\section{Cone separation at a reflective mask and its response to changed conditions}

\subsection{Conditions and question}

A reflective mask returns the imaging light into the half-space from which the illumination arrives. At each mask point the incident and the reflected cone must therefore occupy different directions. A direction common to both would define a line that has to meet the last illuminator mirror and also the first projection mirror. With opaque mirrors, the nearer one would block light on its way to or from the other.

The reference system has a wafer-side numerical aperture $\mathrm{NA}=0.55$ and a demagnification $M_y=8$ in the scan direction $y$. The cross-scan demagnification $M_x=4$ and the chief-ray angle $\theta=6^\circ$ are assumed model parameters. Demagnification means mask length divided by wafer length, and $\theta$ is measured from the mask normal. The plane of incidence contains $y$, and the illumination fills the full aperture.

The question is how the separation of the cones responds, in sign and in size, when one of these conditions is changed:
\begin{enumerate}
\item $M_y$ is reduced to $4$;
\item $M_x$ is raised to $8$;
\item $\mathrm{NA}$ is raised to $0.75$;
\item $\theta$ is reduced to $5^\circ$;
\item the illumination fills a concentric disc of relative pupil radius $0.5$;
\item the plane of incidence is turned by a right angle about the mask normal.
\end{enumerate}

\subsection{The separation condition}

Let $\mathbf q_m$ and $\mathbf q_w$ be the transverse direction cosines of a ray at the mask and at the wafer. Both sides are in vacuum, the wafer side is telecentric, and the wafer axes point along the images of the mask axes. The projection optics are taken to image the neighbourhood of a mask point perfectly, so that $(x,y)$ goes to $(x/M_x,\,y/M_y)$.

By Fermat's principle, all rays from a mask point to its perfect image have the same optical path $V(x,y)$. Displacing the object point and its image together changes this path by
\begin{equation}
dV=\left(\frac{q_{w,x}}{M_x}-q_{m,x}\right)dx+\left(\frac{q_{w,y}}{M_y}-q_{m,y}\right)dy .
\label{eq:path}
\end{equation}
Since $V$ is the same for every ray through the point, so is each bracket. The chief ray has $\mathbf q_w=0$, and its direction at the mask is $\mathbf c$. Hence
\begin{equation}
q_{m,x}=c_x+\frac{q_{w,x}}{M_x},\qquad
q_{m,y}=c_y+\frac{q_{w,y}}{M_y}.
\label{eq:map}
\end{equation}
The circular wafer-side aperture $|\mathbf q_w|\le\mathrm{NA}$ thus becomes an ellipse at the mask, with centre $\mathbf c$ and semi-axes $\mathrm{NA}/M_x$ and $\mathrm{NA}/M_y$. Here the reflected cone means this full set of directions accepted by the projection optics, whatever the illumination fill.

Let the plane of incidence make the angle $\varphi$ with $y$, so that $\mathbf c=\sin\theta\,(\sin\varphi,\cos\varphi)$. Specular reflection at the flat mask preserves the transverse direction cosines. Seen from the mask, the incident light comes from the opposite transverse direction, and its cone is centred at $-\mathbf c$. If the illumination fills a concentric disc of relative radius $\sigma$, the semi-axes of the incident cone are $\sigma$ times those of the reflected one.

The scaled coordinates $u=M_xq_x/\mathrm{NA}$ and $v=M_yq_y/\mathrm{NA}$ turn the ellipses into discs of radii $1$ and $\sigma$ without changing whether they overlap. The discs have no common interior exactly when the distance between their centres is at least $1+\sigma$. Mere contact is counted as separation. The condition is $S\ge1$, with the separation ratio
\begin{equation}
S=\frac{2\sin\theta}{(1+\sigma)\,\mathrm{NA}}
\sqrt{M_x^2\sin^2\varphi+M_y^2\cos^2\varphi}.
\label{eq:S}
\end{equation}

For $\varphi=0$ the cross-scan demagnification drops out. The smallest permitted scan demagnification is
\begin{equation}
M_{\min}=\frac{(1+\sigma)\,\mathrm{NA}}{2\sin\theta},
\qquad
M_{\min}=\frac{\mathrm{NA}}{\sin\theta}\quad(\sigma=1).
\label{eq:Mmin}
\end{equation}
For a plane of incidence along either axis, let $M$ be the demagnification in that plane. The angle between the facing edges of the two cones is
\begin{equation}
\delta=\arcsin\!\left(\sin\theta-\frac{\mathrm{NA}}{M}\right)
+\arcsin\!\left(\sin\theta-\frac{\sigma\,\mathrm{NA}}{M}\right).
\label{eq:gap}
\end{equation}
A negative $\delta$ is an overlap.

The reference system has $S=1.52$, $M_{\min}=5.26$ and $\delta=4.10^\circ$. Its cones are separate. Since $M_x<M_{\min}\le M_y$, a single demagnification equal to $M_x$ in both directions would violate the condition. Keeping this $M_x$ together with the given aperture, angle and full illumination therefore requires anamorphic optics.

\subsection{Prediction and calculation for each change}

\paragraph{1. Smaller scan demagnification.}
\emph{Reasoning.} Halving $M_y$ doubles the extent of both cones along $y$ in direction cosine, while their centres stay in place. The ratio $S$ must halve. Its reference value is below 2, so the cones must overlap.

\emph{Calculation.} Equation~(\ref{eq:S}) gives $S=0.760$, and the gap becomes $\delta=-3.78^\circ$. The shared part of the reflected cone follows from the two unit discs, whose centres are $2S$ apart. Their intersection consists of two circular segments, each cut off at distance $S$ from a centre. Divided by the disc area, it is
\begin{equation}
f=\frac{4}{\pi}\int_S^1\sqrt{1-t^2}\,dt
=\frac{2}{\pi}\left(\arccos S-S\sqrt{1-S^2}\right),
\qquad 0\le S\le1 .
\label{eq:overlap}
\end{equation}
The result is $f=13.6$ percent of the aperture area. At this demagnification, separation with full illumination would need a chief-ray angle of at least $\arcsin(\mathrm{NA}/M_y)=7.90^\circ$.

\paragraph{2. Larger cross-scan demagnification.}
\emph{Reasoning.} Raising $M_x$ narrows both cones perpendicular to the plane of incidence. Their centres are displaced from each other along $y$, where nothing changes. The predicted effect on the separation is zero.

\emph{Calculation.} With $\varphi=0$, equation~(\ref{eq:S}) contains no $M_x$, so $S=1.52$ and $\delta=4.10^\circ$ remain. The printed field does change. A mask pattern of area $A_m$ covers the area $A_m/(M_xM_y)$ on the wafer, and doubling $M_x$ halves it. This change gives up field area without gaining separation.

\paragraph{3. Larger numerical aperture.}
\emph{Reasoning.} Both cones widen in proportion to $\mathrm{NA}$ at fixed centres. The separation falls, and $M_{\min}$ rises by the same factor as the aperture.

\emph{Calculation.} The factor is $1.36$, which raises $M_{\min}$ to $7.18$ and lowers $S$ to $1.11$. The existing scan demagnification still suffices. The gap shrinks to $1.24^\circ$, which is $30.1$ percent of its reference value, whereas $S$ retains $73.3$ percent. The gap is more sensitive here because it measures the difference between the centre displacement and the cone width, while $S$ measures their ratio. Contact would occur at $\mathrm{NA}=M_y\sin\theta=0.836$.

\paragraph{4. Smaller chief-ray angle.}
\emph{Reasoning.} The cone centres approach each other while the widths in direction cosine stay fixed. The separation falls and $M_{\min}$ rises. For full illumination the slope is
\begin{equation}
\frac{dM_{\min}}{d\theta}=-M_{\min}\cot\theta ,
\label{eq:slope}
\end{equation}
with $\theta$ in radians. It predicts an increase of $16.6$ percent. The second derivative, $\mathrm{NA}(1+\cos^2\theta)/\sin^3\theta$, is positive for $0<\theta<\pi/2$. The curve therefore lies above its tangent, and the true increase must be larger than this estimate.

\emph{Calculation.} The ratio of the sines gives an increase of $19.9$ percent, to $M_{\min}=6.31$. The separation ratio falls to $S=1.27$ and the gap to $\delta=2.11^\circ$. The cones remain separate. With the reference aperture and scan demagnification, they would touch at $\theta=3.94^\circ$.

\paragraph{5. Smaller illumination disc.}
\emph{Reasoning.} The incident cone shrinks, but the cone accepted by the projection optics keeps its full size. Halving $\sigma$ therefore does not halve the required demagnification. The sum of the scaled radii falls from 2 to $1.50$, and $M_{\min}$ falls in the same proportion.

\emph{Calculation.} Equation~(\ref{eq:Mmin}) gives $M_{\min}=3.95$. The ratio rises to $S=2.03$ and the gap to $\delta=6.07^\circ$. This minimum lies below the reduced scan demagnification of change~1. Changes~1 and~5 made together would thus leave the cones separate. The largest fill allowed at that demagnification is
\begin{equation}
\sigma_{\max}=\frac{2M_y\sin\theta}{\mathrm{NA}}-1=0.520.
\label{eq:fill}
\end{equation}
Full illumination exceeds this limit, in agreement with the overlap found in change~1.

\paragraph{6. Turned plane of incidence.}
\emph{Reasoning.} The cone centres are now displaced along $x$, where the smaller demagnification makes the cones wider. The larger $M_y$ no longer contributes to the separation. The ratio must fall by the factor $M_x/M_y$, to the value reached in change~1.

\emph{Calculation.} Setting $\varphi=90^\circ$ in equation~(\ref{eq:S}) gives $S=M_x\sin\theta/\mathrm{NA}=0.760$ and $\delta=-3.78^\circ$. The cones overlap. For $M_y>M_x$, the root in equation~(\ref{eq:S}) decreases steadily as $\varphi$ goes from zero to a right angle. With full illumination, contact occurs at
\begin{equation}
\cos^2\varphi_c=
\frac{(\mathrm{NA}/\sin\theta)^2-M_x^2}{M_y^2-M_x^2},
\label{eq:azimuth}
\end{equation}
which gives $\varphi_c=60.4^\circ$. A smaller turn preserves the separation, and a larger one destroys it.

\subsection{Comparison of the responses}

Each row below changes one condition of the reference system. The column $M_{\min}$ gives the minimum demagnification in the plane of incidence, which is the $x$ direction in the last row.

\begin{center}
\begin{tabular}{lccc}
\hline
Condition & $S$ & $M_{\min}$ & $\delta$ (degrees)\\
\hline
Reference & $1.52$ & $5.26$ & $4.10$\\
$M_y=4$ & $0.760$ & $5.26$ & $-3.78$\\
$M_x=8$ & $1.52$ & $5.26$ & $4.10$\\
$\mathrm{NA}=0.75$ & $1.11$ & $7.18$ & $1.24$\\
$\theta=5^\circ$ & $1.27$ & $6.31$ & $2.11$\\
$\sigma=0.5$ & $2.03$ & $3.95$ & $6.07$\\
$\varphi=90^\circ$ & $0.760$ & $5.26$ & $-3.78$\\
\hline
\end{tabular}
\end{center}

Two of the six changes make the cones overlap, and both do so by lowering the demagnification that acts in the plane of incidence. Raising the demagnification perpendicular to that plane has no effect on the separation. At fixed aperture, chief-ray angle and illumination fill, the separation condition therefore sets a minimum demagnification in the plane of incidence and leaves the perpendicular one free.

This minimum is the demagnification at which the gap $\delta$ of equation~(\ref{eq:gap}) passes through zero. The figure shows $\delta$ against $M$ for the reference values $\mathrm{NA}=0.55$, $\theta=6^\circ$ and $\sigma=1$, and for changes~3, 4 and~5, each made alone. Every curve rises with $M$, and the crossing moves from $M=3.95$ for the smaller illumination disc to $M=7.18$ for the larger aperture.

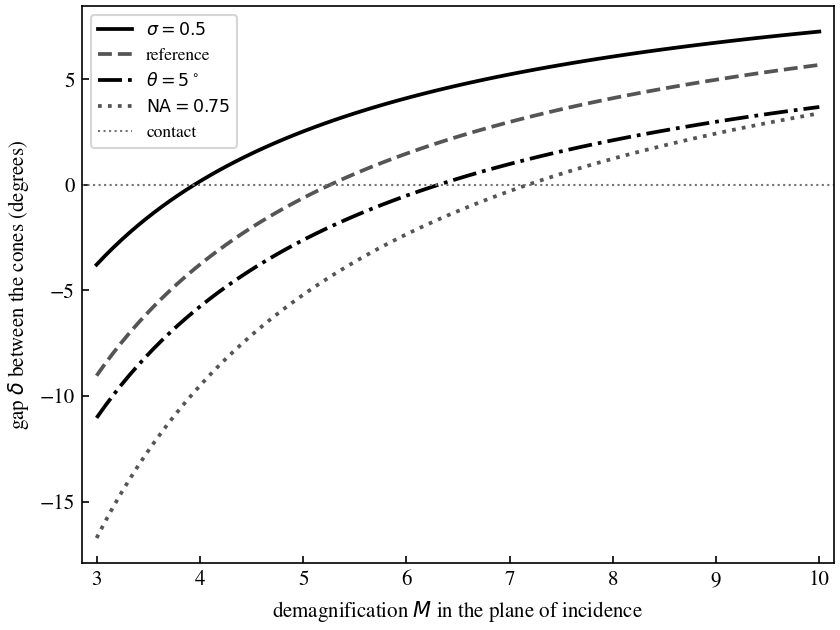

